Crossover from single to paired misfit dislocations in a capped strained layer

Student: A coherent SiGe layer under a silicon cap can relax by one misfit dislocation at its lower interface, or by two of opposite sign, one at each interface. Two lines must cost more than one. Why would the pair ever win?

Lecturer: Because the strain field of a single line reaches up to the free surface, through the whole cap, while the fields of a pair largely cancel beyond the layer. Let us find the cap thickness at which this pays. The premises:

1. Substrate, layer and cap form one isotropic, linear elastic half-space with shear modulus μ and Poisson ratio ν. The depth y is measured from the free surface. The cap fills 0 < y < H, the layer H < y < H + h.
2. The misfit is f = (a_layer − a_sub)/a_sub, small and positive. Substrate and cap are unstressed before any dislocation enters.
3. The misfit dislocations are long, straight edge lines. Their Burgers vector has magnitude b and lies in the interface along x, perpendicular to the line. A pair sits on one vertical, x = 0.
4. Each core is represented by the same cutoff radius r0, much smaller than h and H.
5. We compare the first isolated line with the first isolated pair, in equilibrium. All energies are per unit length of line.

Student: Then start with the stress that drives them.

Lecturer: The coherent layer has strain −f in both in-plane directions and no stress along its normal. Hooke's law gives

σ_xx = −M f, with M = 2μ(1 + ν)/(1 − ν).

To build a single dislocation at depth d = H + h, cut the body along x = 0 from the surface to d, remove a slab of thickness b, and pull the faces together. The layer is compressed, so it helps to close the gap. The work done on the body against the misfit stress is b ∫ σ_xx dy = −M f b h. The cap contributes nothing, being unstressed.

Student: I object. Dislocations glide in; nobody cuts out slabs.

Lecturer: The elastic energy depends on the final state, not on the path. The cut is a way to compute it.

Student: Fine, but the line has its own stress, and the free surface changes it.

Lecturer: We solve for that. Use an Airy function φ with σ_xx = ∂²φ/∂y², σ_yy = ∂²φ/∂x², σ_xy = −∂²φ/∂x∂y. In an unbounded body the edge dislocation has φ = −D b (y − d) ln r₁, where D = μ/[2π(1 − ν)] and r₁² = x² + (y − d)². For the half-space, take r₂² = x² + (y + d)² and

φ = −D b [ (y − d) ln(r₁/r₂) − 2yd(y + d)/r₂² ].

Student: Why should I believe that one?

Lecturer: Check three things.

First, φ is biharmonic away from the line: ln r₁, ln r₂ and (y + d)/r₂² are harmonic, and a harmonic function times a linear function of y is biharmonic.

Second, the surface is free of traction. At y = 0 we have r₁ = r₂, so φ = 0. The y-derivative of the first term in the bracket is 2d²/(x² + d²) there, and that of the second is −2d²/(x² + d²). They cancel, so ∂φ/∂y = 0 as well. Since both vanish for every x, σ_yy and σ_xy vanish on the surface.

Third, the added terms are singular at y = −d, outside the body. They are smooth inside it and leave the Burgers vector unchanged.

Student: Now you need the integral of σ_xx along the cut.

Lecturer: It comes for free. Since σ_xx = ∂²φ/∂y² and ∂φ/∂y is zero at the surface, the integral from 0 to y is ∂φ/∂y at x = 0. Differentiating,

∫₀^y σ_xx dy′ = D b G(y, d),
G(y, d) = ln[(y + d)/|y − d|] − 2yd/(y + d)².

G is symmetric in y and d, as the mutual energy of two lines must be. For y > d the integral is understood as this difference of ∂φ/∂y between its end points.

Student: And the self-energy? G diverges at y = d.

Lecturer: That is where r0 enters. While the gap closes, the line's own traction grows in proportion to the displacement, so its work carries a factor 1/2. Stop the integral at y = d − r0. To leading order in r0/d, the logarithm becomes ln[2(d/r0)] and the last term becomes −1/2:

E_self(d) = (1/2) D b² {ln[2(d/r0)] − 1/2}.

The core energy is absorbed in the value of r0.

Student: So the single line is done?

Lecturer: Yes. Its total energy is E_self(H + h) − M f b h. The limit of coherence is where this vanishes. Dividing by M b gives

f h = A L_s,
L_s = ln[2(H + h)/r0] − 1/2,
A = (1/2) D b/M = b/[8π(1 + ν)].

The shear modulus has cancelled.

Student: Now the pair. I expect the second line to give back half of the relaxation.

Lecturer: It gives back none. Keep the first line at H + h, cut again from the surface to depth H, and insert a slab of thickness b. This restores the cap and leaves the slab missing from the layer alone. The second cut crosses no misfit stress, so the gain remains M f b h.

Student: But it crosses the stress of the first line.

Lecturer: And there it gains. The first line puts the cap under tension along the cut, and inserting material relieves it. That stress is already present in full, so there is no factor 1/2. The work is −D b² G(H, H + h). The self-energy of the second line is E_self(H), since reversing the sign of b does not change b². Hence

E_pair = E_self(H + h) + E_self(H) − D b² G(H, H + h).

Introduce s = h/(2H + h), which lies between 0 and 1 and falls as the cap grows. Because 4H(H + h)/(2H + h)² = 1 − s², the sum becomes

E_pair = (1/2) D b² L_p,
L_p = 2 ln(h/r0) + ln(1 − s²) − s².

The constants −1/2 from the two self-energies have cancelled against the +1 in the interaction. The limit for the pair is f h = A L_p.

Student: So with a deep cap it is f h = A ln(h²/r0²), and H has dropped out.

Lecturer: Exactly, since s → 0. The single-line limit keeps growing as ln H, whereas the pair limit approaches a constant. That answers your first question: for a sufficiently thick cap, two lines cost less than one.

Student: "Sufficiently thick" is not a number.

Lecturer: Both modes release the same misfit energy, so the one with the smaller L has the lower limit. We need L_p < L_s. From the definition of s, 2(H + h) = h(1 + s)/s. Subtract the two expressions and combine the logarithms:

L_p − L_s = ln[ (h/r0) s(1 − s) exp(1/2 − s²) ].

The pair wins when

s(1 − s) exp(−s²) < ε, with ε = r0/(h e^(1/2)).

Student: The left side vanishes at s = 0 and at s = 1. You have two crossings, not one.

Lecturer: Good. The logarithm of the left side has slope 1/s − 1/(1 − s) − 2s. This slope decreases steadily from +∞ to −∞, so the left side has a single maximum. For small ε there are indeed two crossings. Near s = 1 the crossing is at 1 − s ≈ e^(1/2) r0/h, or H ≈ e^(1/2) r0/2. That violates H ≫ r0, so it lies outside our premises. The crossing at small s is the one we want.

Student: Can it be solved without a computer?

Lecturer: To the order we need. For small s the left side is s − s² + O(s³), so s = ε + ε² + O(ε³) and 1/s = 1/ε − 1 + O(ε). With H = (h/2)(1/s − 1),

H* = h/(2ε) − h + O(r0).

Inserting ε, the pair takes over for

H > H* = e^(1/2) h²/(2 r0) − h.

Student: You dropped terms in the self-energy. Could they be as large as that −h?

Lecturer: They have relative size r0/H, because both lines lie at least H below the surface. A relative change r0/H in the argument of the logarithm shifts H* by an amount of order r0. Since r0 ≪ h, the term −h survives. The interaction energy was taken between the line positions themselves, with no cutoff.

Student: Then try it: 10 nm of SiGe with a germanium fraction of 0.3, under 1000 nm of silicon.

Lecturer: We need model parameters. I assume b = 0.38 nm, r0 = 0.1 nm and a misfit of 1.2 %. For ν I use the compiled silicon values C11 = 165.64 GPa and C12 = 63.94 GPa (Oses 2018) in the isotropic relation ν = C12/(C11 + C12), which gives 0.279. The model assigns this ν to all three regions. Then A = 0.0118 nm, and

crossover cap thickness: H* = 814 nm
single-line limit: f = 1.11 %
pair limit: f = 1.09 %

The cap is thicker than H*, so the pair has the lower limit. The assumed misfit exceeds both limits, so in this model the coherent layer is not the equilibrium state, and a first pair lowers the energy more than a first single line.

At what cap thickness does the pair limit drop below the single-line limit? The plot shows both limits against H, with h = 10 nm, r0 = 0.1 nm, b = 0.38 nm and ν = 0.279 held fixed. The single-line limit keeps climbing while the pair limit levels off, and the two cross at H* = 814 nm.

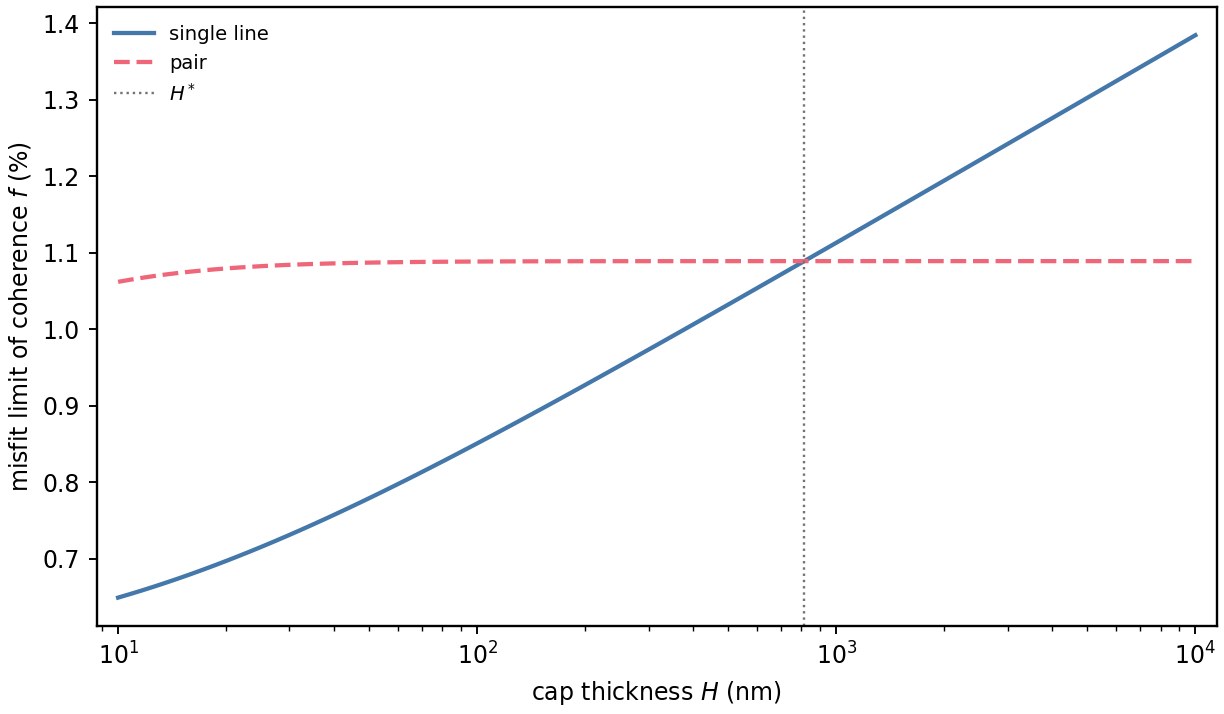

Student: You chose r0. Choose another and the verdict may flip.

Lecturer: It may, and we can say where. Solve H = H* for the core radius: r0 = e^(1/2) h²/[2(H + h)] = 0.0816 nm. Above this value, as long as r0 ≪ h, the pair wins under this cap; below it, the single line does. The assumed radius lies above it. The misfit does not enter this choice, because both modes relieve the same strain in the same layer.